# Negative binomial yield from gamma-mixed Poisson counts

A die is drawn at random from a population in which the mean number of fatal defects varies from die to die. Let $\Lambda$ be this random mean, $N$ the number of fatal defects on the die, $A$ the die area and $D$ the population average of the defect density. The premises are:

1. Given $\Lambda=\lambda$, the count $N$ is Poisson distributed with mean $\lambda$.
2. $\Lambda$ is gamma distributed with mean $m=AD>0$ and shape $\alpha>0$.
3. There is no repair, and fatal defects are the sole cause of failure, so a die works if and only if $N=0$.

They imply

$$P(N=n)=\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}\left(\frac{m}{\alpha+m}\right)^{n}\left(\frac{\alpha}{\alpha+m}\right)^{\alpha},\qquad n=0,1,2,\dots$$

$$\operatorname{Var}(N)=m+\frac{m^2}{\alpha},\qquad Y=P(N=0)=\left(1+\frac m\alpha\right)^{-\alpha},$$

and $Y\to e^{-m}$ as $\alpha\to\infty$ at fixed $m$. Each comment below is headed by the line it explains.

## "The mean is m = AD"

Two different means are in play. For the drawn die, write $\delta$ for the defect density averaged over its area. Then $\Lambda=A\delta$ is a random variable, while $m=E[\Lambda]=A\,E[\delta]=AD$ is a fixed number. Premise 1 refers to $\Lambda$; the final formulas contain $m$.

Multiplying a gamma variable by the constant $A$ multiplies its mean by $A$ and leaves its shape unchanged. Premise 2 can therefore be stated for $\delta$, with mean $D$ and shape $\alpha$, or for $\Lambda$, with mean $AD$ and the same shape.

## "Given the mean, the count is Poisson"

Divide the die into $K$ cells. Given $\lambda$, let each cell hold one defect with probability $\lambda/K$ and none otherwise, independently of the other cells. The probability of $n$ defects is

$$\binom Kn\left(\frac\lambda K\right)^n\left(1-\frac\lambda K\right)^{K-n}
=\frac{\lambda^n}{n!}\,\frac{K(K-1)\cdots(K-n+1)}{K^n}\left(1-\frac\lambda K\right)^{K}\left(1-\frac\lambda K\right)^{-n}.$$

As $K\to\infty$ at fixed $n$, the second fraction tends to 1, the next factor to $e^{-\lambda}$ and the last to 1. Hence

$$P(N=n\mid\Lambda=\lambda)=\frac{e^{-\lambda}\lambda^n}{n!}.$$

The independence used here is conditional on $\lambda$. Clustering enters afterwards, through the variation of $\lambda$.

## "Gamma with mean m and shape α"

The mean fixes the scale parameter at $m/\alpha$, so the density is

$$f(\lambda)=\frac{1}{\Gamma(\alpha)}\left(\frac\alpha m\right)^{\alpha}\lambda^{\alpha-1}e^{-\alpha\lambda/m},\qquad \lambda>0.$$

One integral carries the whole derivation. For $s>0$ and $c>0$ the substitution $u=c\lambda$ gives

$$\int_0^\infty\lambda^{s-1}e^{-c\lambda}\,d\lambda=\frac1{c^s}\int_0^\infty u^{s-1}e^{-u}\,du=\frac{\Gamma(s)}{c^s}.\tag{1}$$

With $s=\alpha+k$ and $c=\alpha/m$ it yields the moments

$$E[\Lambda^k]=\left(\frac m\alpha\right)^k\frac{\Gamma(\alpha+k)}{\Gamma(\alpha)}.$$

For $k=0$ this is 1, which confirms the normalisation. For $k=1$ it is $m$, and for $k=2$ it is $m^2(\alpha+1)/\alpha$. Therefore

$$\operatorname{Var}(\Lambda)=m^2\,\frac{\alpha+1}{\alpha}-m^2=\frac{m^2}{\alpha}.$$

The squared relative spread of $\Lambda$ is $1/\alpha$: a small $\alpha$ means strong variation between dies.

## "Averaging over λ gives the count distribution"

The law of total probability weights each Poisson probability with the density of its mean:

$$P(N=n)=\int_0^\infty\frac{e^{-\lambda}\lambda^n}{n!}f(\lambda)\,d\lambda
=\frac{1}{n!\,\Gamma(\alpha)}\left(\frac\alpha m\right)^\alpha\int_0^\infty\lambda^{n+\alpha-1}e^{-(1+\alpha/m)\lambda}\,d\lambda.$$

The powers of $\lambda$ have been added, and so have the exponents. Equation (1) with $s=n+\alpha$ and $c=1+\alpha/m=(\alpha+m)/m$ gives

$$P(N=n)=\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}\left(\frac\alpha m\right)^\alpha\left(\frac{m}{\alpha+m}\right)^{n+\alpha}.$$

Of the last factor, the part with exponent $\alpha$ combines with $(\alpha/m)^\alpha$ to $\left(\alpha/(\alpha+m)\right)^\alpha$. The part with exponent $n$ remains, and the stated distribution follows.

## "This is the negative binomial distribution"

Put $q=m/(\alpha+m)$, so that $0<q<1$ and $1-q=\alpha/(\alpha+m)$. Repeated use of $\Gamma(z+1)=z\Gamma(z)$ turns the coefficient into

$$\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}=\frac{\alpha(\alpha+1)\cdots(\alpha+n-1)}{n!}=(-1)^n\binom{-\alpha}{n}.$$

These are the coefficients of the binomial series with the negative exponent $-\alpha$, which gives the distribution its name. The series also proves that the probabilities add up to one:

$$\sum_{n=0}^\infty P(N=n)=(1-q)^\alpha\sum_{n=0}^\infty\binom{-\alpha}{n}(-q)^n=(1-q)^\alpha(1-q)^{-\alpha}=1.$$

For integer $\alpha$ the same formula gives the number of failures before success number $\alpha$ in independent trials with success probability $1-q$. The derivation from the gamma density does not need this picture and holds for every real $\alpha>0$.

## "The variance is m + m²/α"

For a Poisson count with mean $\lambda$,

$$E[N(N-1)\mid\lambda]=\sum_{n=2}^\infty\frac{e^{-\lambda}\lambda^n}{(n-2)!}=\lambda^2,$$

so $E[N^2\mid\lambda]=\lambda^2+\lambda$. Averaging over the gamma density gives $E[N]=E[\Lambda]=m$ and

$$\operatorname{Var}(N)=E[\Lambda^2]+E[\Lambda]-m^2=\operatorname{Var}(\Lambda)+m=m+\frac{m^2}{\alpha}.$$

The term $m$ is the Poisson scatter at given $\lambda$, averaged over dies. The term $m^2/\alpha$ is the scatter of $\lambda$ itself. If the variance $V$ and the mean $m$ of the count are known, solving for the shape gives $\alpha=m^2/(V-m)$, which is positive because $V>m$ in this model.

## "The yield is the zero term"

By premise 3, $Y=P(N=0)$. At $n=0$ the coefficient is 1 and $q^0=1$, which leaves

$$Y=\left(\frac{\alpha}{\alpha+m}\right)^\alpha=\left(1+\frac m\alpha\right)^{-\alpha}.$$

A second route averages the conditional yield $e^{-\Lambda}$. For any $t\ge0$, equation (1) with $s=\alpha$ and $c=t+\alpha/m$ gives

$$E[e^{-t\Lambda}]=\left(\frac\alpha m\right)^\alpha\left(t+\frac\alpha m\right)^{-\alpha}=\left(1+\frac{tm}\alpha\right)^{-\alpha},\tag{2}$$

and $t=1$ reproduces $Y$. The general form is used in the next comments.

## "Defects" means fatal defects

Suppose that a count includes harmless defects, and that each counted defect is fatal with probability $\theta$, independently of the others. A die with $n$ counted defects then works with probability $(1-\theta)^n$. At given $\lambda$,

$$\sum_{n=0}^\infty\frac{e^{-\lambda}\lambda^n}{n!}(1-\theta)^n=e^{-\lambda}e^{(1-\theta)\lambda}=e^{-\theta\lambda}.$$

Equation (2) with $t=\theta$ gives the yield $(1+\theta m/\alpha)^{-\alpha}$. The mean has to be reduced to $\theta m$, the mean number of fatal defects, while the shape stays $\alpha$.

## "Why not simply insert the mean into exp(−λ)?"

The average of an exponential differs from the exponential of the average. The curve $e^{-\lambda}$ is strictly convex and lies above its tangent at $\lambda=m$:

$$e^{-\lambda}>e^{-m}\left[1-(\lambda-m)\right]\qquad(\lambda\ne m).$$

Averaging over the gamma density removes the term in $\lambda-m$, because $E[\Lambda]=m$. What remains is $Y>e^{-m}$ for every finite $\alpha$. At equal mean count, clustering raises the yield in this model.

## "Working dies come from cleaner places"

By Bayes' theorem, the density of $\Lambda$ among working dies is

$$f(\lambda\mid N=0)=\frac{e^{-\lambda}f(\lambda)}{Y}\propto\lambda^{\alpha-1}e^{-(1+\alpha/m)\lambda}.$$

This is again a gamma density with shape $\alpha$, now with mean

$$E[\Lambda\mid N=0]=\frac{\alpha}{1+\alpha/m}=\frac{m}{1+m/\alpha}<m.$$

The same quantity governs the response to a cleaner process. Differentiating $\ln Y=-\alpha\ln(1+m/\alpha)$ at fixed $\alpha$ gives

$$\frac{d\ln Y}{d\ln m}=-\frac{m}{1+m/\alpha}=-E[\Lambda\mid N=0].$$

For a pure Poisson count, $\ln Y=-m$ and the derivative is $-m$. A small relative reduction of all defect densities therefore gives a smaller relative yield gain in the clustered model than in the Poisson model with equal $m$.

## "For large α the yield tends to exp(−m)"

The base $1+m/\alpha$ tends to 1 while the exponent grows without bound, so the limit needs a proof. For $t>0$ one has $1-t<1/(1+t)<1$. Integration from 0 to $x>0$ gives

$$x-\frac{x^2}2<\ln(1+x)<x.$$

Set $x=m/\alpha$ and multiply by $-\alpha$, which reverses the inequalities:

$$-m<\ln Y<-m+\frac{m^2}{2\alpha},\qquad\text{hence}\qquad e^{-m}<Y<e^{-m}e^{m^2/(2\alpha)}.$$

At fixed $m$ the upper bound tends to the lower one as $\alpha\to\infty$, so $Y\to e^{-m}$. The bound also shows what "large" refers to: $\alpha$ has to be large compared with $m^2/2$ for the bound to force $Y/e^{-m}$ close to 1.

The other probabilities converge as well. For fixed $n$,

$$P(N=n)=Y\,\frac{m^n}{n!}\prod_{j=0}^{n-1}\frac{\alpha+j}{\alpha+m}\;\longrightarrow\;\frac{e^{-m}m^n}{n!},$$

because each of the $n$ factors tends to 1.

## "Small α means strong clustering"

With $x=m/\alpha$, differentiation at fixed $m$ gives

$$\frac{\partial\ln Y}{\partial\alpha}=\frac{x}{1+x}-\ln(1+x)<0.$$

The sign follows because the right side vanishes at $x=0$ and has the derivative $-x/(1+x)^2<0$. The yield thus falls steadily as $\alpha$ grows. At the other end, $\alpha\ln(1+m/\alpha)=\alpha\ln(\alpha+m)-\alpha\ln\alpha\to0$ as $\alpha\to0$, so $Y\to1$ although the mean count remains $m$.

The two statements agree because working dies contribute nothing to the mean: $m=(1-Y)\,E[N\mid N>0]$. As the fraction $1-Y$ of failing dies vanishes, the mean count on a failing die, $m/(1-Y)$, grows without bound.

The yield $Y$ is plotted on a logarithmic scale against the mean count $m$, with the shape held fixed at $\alpha=1/2$, 2 and 8 along the respective curves, together with the Poisson limit $e^{-m}$. At every $m>0$ the yield is lower for larger $\alpha$ but stays above the Poisson line. The curves leave that line as $m$ grows, and they do so earlier the smaller $\alpha$ is.

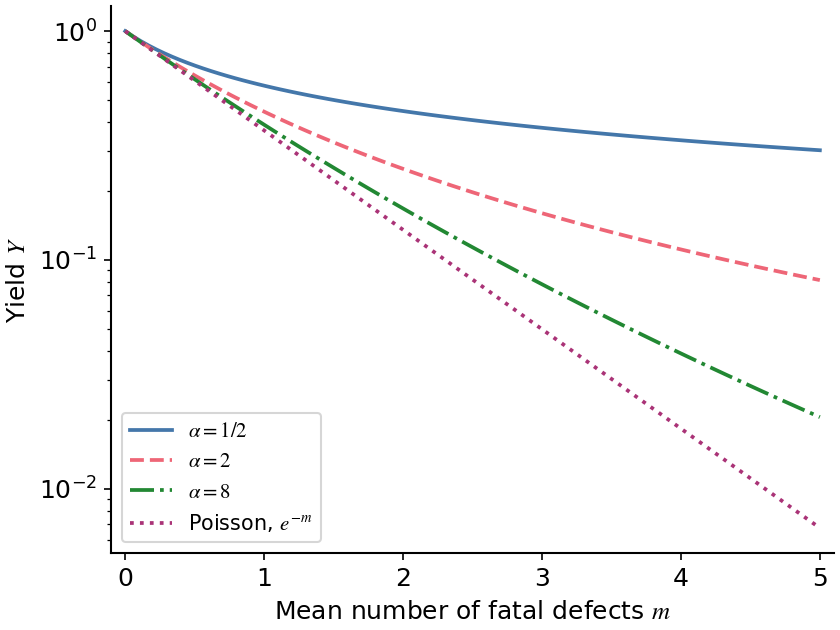

## "Change the area and keep α"

This step needs a premise about distance. Split a die into two equal halves.

*Common density.* Both halves share one random density, so each has the conditional mean $\Lambda/2$, and their counts are independent given $\Lambda$. Equation (2) with $t=1/2$ gives the yield of one half, $(1+m/(2\alpha))^{-\alpha}$. The probability that both are clean is $E[e^{-\Lambda/2}e^{-\Lambda/2}]=(1+m/\alpha)^{-\alpha}$. The shape is the same for half and whole, and the area enters through $m=AD$ alone.

*Independent densities.* Each half draws its own mean, with expectation $m/2$ and shape $\alpha$. Both are clean with probability $(1+m/(2\alpha))^{-2\alpha}$. This is the yield formula with mean $m$ and shape $2\alpha$.

Since $(1+m/(2\alpha))^2=1+m/\alpha+m^2/(4\alpha^2)>1+m/\alpha$, the common density gives the higher yield of the whole die. Keeping $\alpha$ fixed under a change of area is thus justified by a density common to the areas compared.

## "The yield is the fraction of good dies"

Let $F$ be the fraction of working dies among $K$ dies that each obey the premises. Expectation is linear, so $E[F]=Y$, whether or not the dies are independent. The scatter of $F$ does depend on how the dies are related.

If each die draws its own $\Lambda$ independently, then $\operatorname{Var}(F)=Y(1-Y)/K$, which vanishes as $K\to\infty$. If all $K$ dies share one value of $\Lambda$ and are independent given that value, the conditional mean of $F$ is $e^{-\Lambda}$ and its conditional variance is $e^{-\Lambda}(1-e^{-\Lambda})/K$. With $Y_2=E[e^{-2\Lambda}]=(1+2m/\alpha)^{-\alpha}$ from equation (2), the law of total variance gives

$$\operatorname{Var}(F)=\frac{Y-Y_2}{K}+Y_2-Y^2.$$

The part $Y_2-Y^2$ is the variance of $e^{-\Lambda}$. It is positive and does not fall with $K$.

## Numerical illustration: a DRAM die without repair

Consider a model DRAM die with the prescribed values $m$ = 1.5 and $\alpha$ = 1. Without repair, one fatal defect suffices to lose the die. For this shape the gamma density is the exponential density $e^{-\lambda/m}/m$, and the count distribution reduces to the geometric form

$$P(N=n)=\frac{1}{1+m}\left(\frac{m}{1+m}\right)^n.$$

The yield is $Y=1/(1+m)$ = 0.400. A Poisson count with the same mean would give $e^{-m}$ = 0.223. The variance of the count is $m+m^2$ = 3.75, against 1.5 for the Poisson count.

| Fatal defects on the die | Gamma-mixed count | Poisson count, same mean |
|---|---|---|
| 0 | 0.400 | 0.223 |
| 1 | 0.240 | 0.335 |
| 2 | 0.144 | 0.251 |
| 3 | 0.0864 | 0.126 |
| 4 or more | 0.130 | 0.0656 |

The mixture puts more probability on clean dies and on dies with four or more defects, and less on one, two and three. A failing die carries 2.50 fatal defects on average, against 1.93 in the Poisson case. The same mean number of defects is concentrated on fewer dies, and the model yield is higher by the factor 1.79.